## Core-polarisation corrected dipole operator

### Premises and conventions

Hartree atomic units are used: lengths are in $a_0$, polarisabilities in $a_0^3$, and the electron has charge $-1$. The derivation rests on five premises.

1. One valence electron at $\mathbf r=r\mathbf n$ moves outside a spherical closed-shell core. The nucleus is fixed at the origin.
2. The core responds linearly, isotropically and without delay to the field at the origin, with static dipole polarisability $\alpha$. Higher core multipoles are omitted.
3. The valence electron couples to the core dipole through its point-charge field multiplied by a cutoff function $w(r)$. Here $0\le w\le1$, $w\to1$ at large $r$, and $w/r^3$ is bounded.
4. The valence states are two-component pseudospinors of a relativistic effective core potential. Their radial functions $u_{lj}(r)$ are real, with $\int_0^\infty u_{lj}^2\,dr=1$. In this space the bare valence dipole is $-\mathbf r$.
5. The external field $\mathbf F$ is uniform over the ion. If it depends on time, it varies slowly enough for premise 2 to hold.

### Energy of the polarised core

A charge $-1$ at $\mathbf r$ produces at the origin the field $(-1)(\mathbf 0-\mathbf r)/r^3=\mathbf r/r^3$, which points towards the electron. With the cutoff and the external field, the field acting on the core is

$$\mathbf E(\mathbf r,\mathbf F)=\mathbf F+w(r)\frac{\mathbf r}{r^3}.$$

A core with dipole $\boldsymbol\mu$ has the energy

$$W(\boldsymbol\mu)=\frac{\mu^2}{2\alpha}-\boldsymbol\mu\cdot\mathbf E .$$

The first term is the work needed to create the dipole, the second its energy in the field. The condition $\partial W/\partial\boldsymbol\mu=0$ gives $\boldsymbol\mu=\alpha\mathbf E$. Since $\alpha>0$, this is a minimum, and insertion gives

$$W_{\min}=-\frac{\alpha}{2}E^2=-\frac{\alpha}{2}F^2-\alpha\,w\,\frac{\mathbf F\cdot\mathbf r}{r^3}-\frac{\alpha w^2}{2r^4}.$$

The last term is the core-polarisation potential. It contains $w^2$, whereas the term linear in $\mathbf F$ contains $w$. If a quoted cutoff function multiplies $-\alpha/(2r^4)$ as a whole, it equals $w^2$, and its square root enters the dipole operator.

### The corrected operator

The valence electron itself has energy $+\mathbf F\cdot\mathbf r$ in the external field. Let $h$ be the field-free valence Hamiltonian, including the pseudopotential and $-\alpha w^2/(2r^4)$. Then

$$H(\mathbf F)=h+\mathbf F\cdot\mathbf d-\frac{\alpha}{2}F^2,\qquad
\mathbf d=\mathbf r\left[1-\frac{\alpha w(r)}{r^3}\right].$$

The total dipole operator is the negative derivative of the Hamiltonian with respect to the field:

$$\mathbf D=-\frac{\partial H}{\partial\mathbf F}=-\mathbf d+\alpha\mathbf F .$$

At zero field $\mathbf D=-\mathbf d$. The correction thus replaces $\mathbf r$ by $\mathbf r[1-\alpha w/r^3]$. The minus sign arises because the electron's dipole points from the electron to the nucleus, while the induced core dipole points towards the electron.

For a time-dependent field, the first-order transition amplitude from $i$ to $f$ is

$$c_f=-\mathrm i\int \mathbf F(t)\cdot\langle f|\mathbf d|i\rangle\,e^{\mathrm i(E_f-E_i)t}\,dt .$$

The term $-\alpha F^2/2$ is a number in the valence space and has no matrix element between orthogonal states. Transition moments are therefore matrix elements of the same $\mathbf d$.

### Radial integrals and line strengths

The bracket in $\mathbf d$ depends on $r$ alone, so the correction leaves the angular and spin factors unchanged. For a transition from $s_{1/2}$ to $p_j$ define

$$R_j=\int_0^\infty u_{pj}\,r\,u_s\,dr,\qquad
Q_j=\int_0^\infty u_{pj}\,\frac{w}{r^2}\,u_s\,dr .$$

The corrected radial moment is

$$d_j=R_j-\alpha Q_j=R_j(1-\delta_j),\qquad \delta_j=\frac{\alpha Q_j}{R_j},$$

for $R_j\neq0$. The quantity $\delta_j$ is a fractional change. The magnitude of the moment decreases if $0<\delta_j<2$ and increases if $\delta_j<0$ or $\delta_j>2$.

The angular factor follows from a trace. Let $Y_{00}$ be the $s$ angular function and $\chi_m$ a spin state. The angular average of $n_an_b$ is $\delta_{ab}/3$, where $\delta_{ab}$ is the Kronecker symbol. Hence the six functions $\sqrt3\,n_aY_{00}\chi_m$, with $a=x,y,z$ and $m=\pm\tfrac12$, form an orthonormal basis of the $p$ spin-angular space. The projector onto total angular momentum $j$ has trace $2j+1$ in this space. Summing the squared matrix elements over all components and magnetic states gives the line strength

$$S_j=\frac{2j+1}{3}\,d_j^2=\frac{2j+1}{3}\,R_j^2(1-\delta_j)^2 .$$

### Static polarisability

Take $\mathbf F$ along $z$ and an $s_{1/2}$ ground state $|0\rangle$ with energy $E_0$. Parity removes the first-order term $F\langle0|d_z|0\rangle$. Second-order perturbation theory gives

$$E(F)=E_0-\frac{\alpha}{2}F^2-F^2\sum_{n\ne0}\frac{|\langle n|d_z|0\rangle|^2}{E_n-E_0}+O(F^4).$$

The sum runs over the spectrum of $h$ and includes an integral over its continuum. With $\alpha_{\rm tot}=-\partial^2E/\partial F^2$ at $F=0$,

$$\alpha_{\rm tot}=\alpha+2\sum_{n\ne0}\frac{|\langle n|d_z|0\rangle|^2}{E_n-E_0}.$$

The isolated core contributes $\alpha$, and the valence sum contains the corrected operator in both of its factors.

The trace $(2j+1)/3$ found above consists of six equal parts. Rotations make the three Cartesian components equivalent, and time reversal makes the two values of $m$ equivalent. Each part is $(2j+1)/18$. Let $h_j$ be the radial Hamiltonian for $p_j$, and let $d(r)=r-\alpha w/r^2$. Then

$$\alpha_{\rm tot}=\alpha+\sum_{j}\frac{2j+1}{9}\,A_j,\qquad
A_j=\langle u_s|\,d\,(h_j-E_0)^{-1}d\,|u_s\rangle .$$

### A solvable valence model

Let the whole radial potential in each channel, with the polarisation and centrifugal terms included, be

$$V_{lj}(r)=-\frac Zr+\frac{\nu(\nu-1)}{2r^2},$$

where $Z$ is the core charge and $\nu>1$ depends on $l$ and $j$. The pseudopotential is thereby defined as the part that completes this sum. The lowest state is

$$u_\nu=N_\nu r^\nu e^{-Zr/\nu},\qquad N_\nu=\frac{(2Z/\nu)^{\nu+1/2}}{\sqrt{\Gamma(2\nu+1)}},\qquad E_\nu=-\frac{Z^2}{2\nu^2}.$$

Indeed $u_\nu''/u_\nu=\nu(\nu-1)/r^2-2Z/r+Z^2/\nu^2$, and substitution into $-\tfrac12u''+Vu$ leaves $E_\nu u_\nu$. The function has no node. With $\nu_s$ and $\nu_j$ for the two states, the gamma integral gives

$$R_j=N_{\nu_s}N_{\nu_j}\frac{\Gamma(\nu_s+\nu_j+2)}{(Z/\nu_s+Z/\nu_j)^{\nu_s+\nu_j+2}} .$$

For $A_j$ set $\kappa=Z/\nu_s$, so that $E_0=-\kappa^2/2$, and expand in the complete set

$$\varphi_k(r)=(2\kappa r)^{\nu_j}e^{-\kappa r}L_k^{(2\nu_j-1)}(2\kappa r),\qquad k=0,1,2,\ldots$$

The Laguerre differential equation and orthogonality relation give

$$(h_j-E_0)\varphi_k=\frac{(k+\nu_j)\kappa-Z}{r}\,\varphi_k,\qquad
\int_0^\infty\frac{\varphi_k\varphi_l}{r}\,dr=\delta_{kl}\frac{\Gamma(k+2\nu_j)}{k!}.$$

Write the solution of $(h_j-E_0)\chi=d\,u_s$ as $\chi=\sum_kc_k\varphi_k$. Projection onto $\varphi_k$ gives $c_k[(k+\nu_j)\kappa-Z]\,\Gamma(k+2\nu_j)/k!=b_k$, with $b_k=\int_0^\infty\varphi_k\,d\,u_s\,dr$. Since $A_j=\int_0^\infty\chi\,d\,u_s\,dr=\sum_kc_kb_k$,

$$A_j=\sum_{k=0}^{\infty}\frac{k!\,b_k^2}{[(k+\nu_j)\kappa-Z]\,\Gamma(k+2\nu_j)} .$$

For $\nu_j>\nu_s$ every denominator is positive. This series includes the continuum.

### Numerical illustration: a model of the Ba⁺ 6s–6p lines

The model ion has core charge $Z=2$. The labels $6s$ and $6p_j$ denote its lowest nodeless pseudostates. The assumed parameters are $\nu_s=$ 2.3, $\nu_{1/2}=$ 2.7, $\nu_{3/2}=$ 2.75, core polarisability $\alpha=$ 10 $a_0^3$ and cutoff radius $\rho=$ 3 $a_0$. The cutoff function is assumed to be

$$w(r)=1-e^{-(r/\rho)^3}.$$

All results below belong to this model.

Because $1-e^{-t}\le t$ for $t\ge0$, one has $\alpha w/r^3\le\alpha/\rho^3=$ 0.370. The radial functions are positive, so $0<\delta_j\le\alpha/\rho^3<1$, and both transition moments must shrink. Evaluation of the integrals gives:

| Line | $R_j$ ($a_0$) | $\alpha Q_j$ ($a_0$) | $\delta_j$ | $d_j$ ($a_0$) | $S_j$ ($e^2a_0^2$) |
|---|---|---|---|---|---|
| $6s_{1/2}$–$6p_{1/2}$ | 3.49 | 0.513 | 0.147 | 2.98 | 5.90 |
| $6s_{1/2}$–$6p_{3/2}$ | 3.49 | 0.500 | 0.143 | 2.99 | 11.9 |

The moments fall by 14.7 % and 14.3 %. The line strengths are multiplied by $(1-\delta_j)^2$, which equals 0.727 and 0.734.

How strongly does the corrected moment depend on the assumed cutoff radius? The figure shows $d_{1/2}$ against $\rho$, with $Z=2$, $\alpha=$ 10 $a_0^3$, $\nu_s=$ 2.3 and $\nu_{1/2}=$ 2.7 held fixed. A small $\rho$ gives a much larger reduction than the one in the table, while for large $\rho$ the moment approaches the uncorrected $R_{1/2}$.

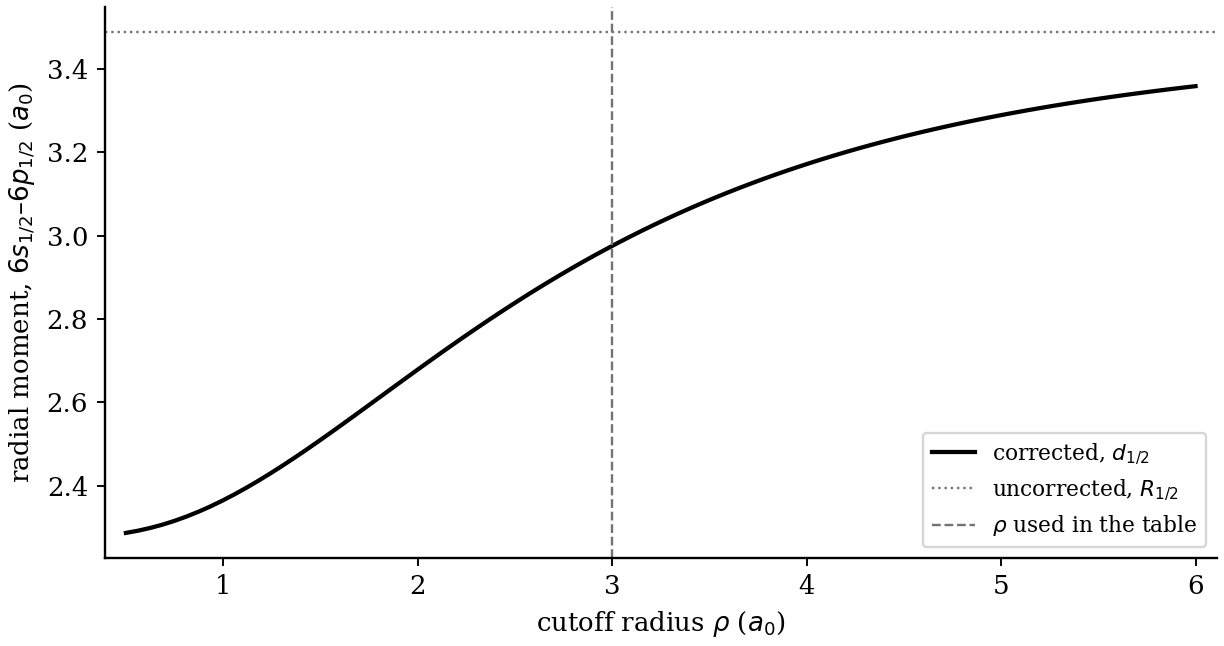

For the polarisability, the series for $A_j$ is summed through $k=5$. In both channels the last term kept is less than one thousandth of the sum. The valence part is

$$\frac{2A_{1/2}+4A_{3/2}}{9}=54.1\ a_0^3 ,$$

and the total is

$$\alpha_{\rm tot}=10\ a_0^3+54.1\ a_0^3=64.1\ a_0^3 .$$

The two $6s$–$6p$ lines alone contribute 53.9 $a_0^3$ to the valence part.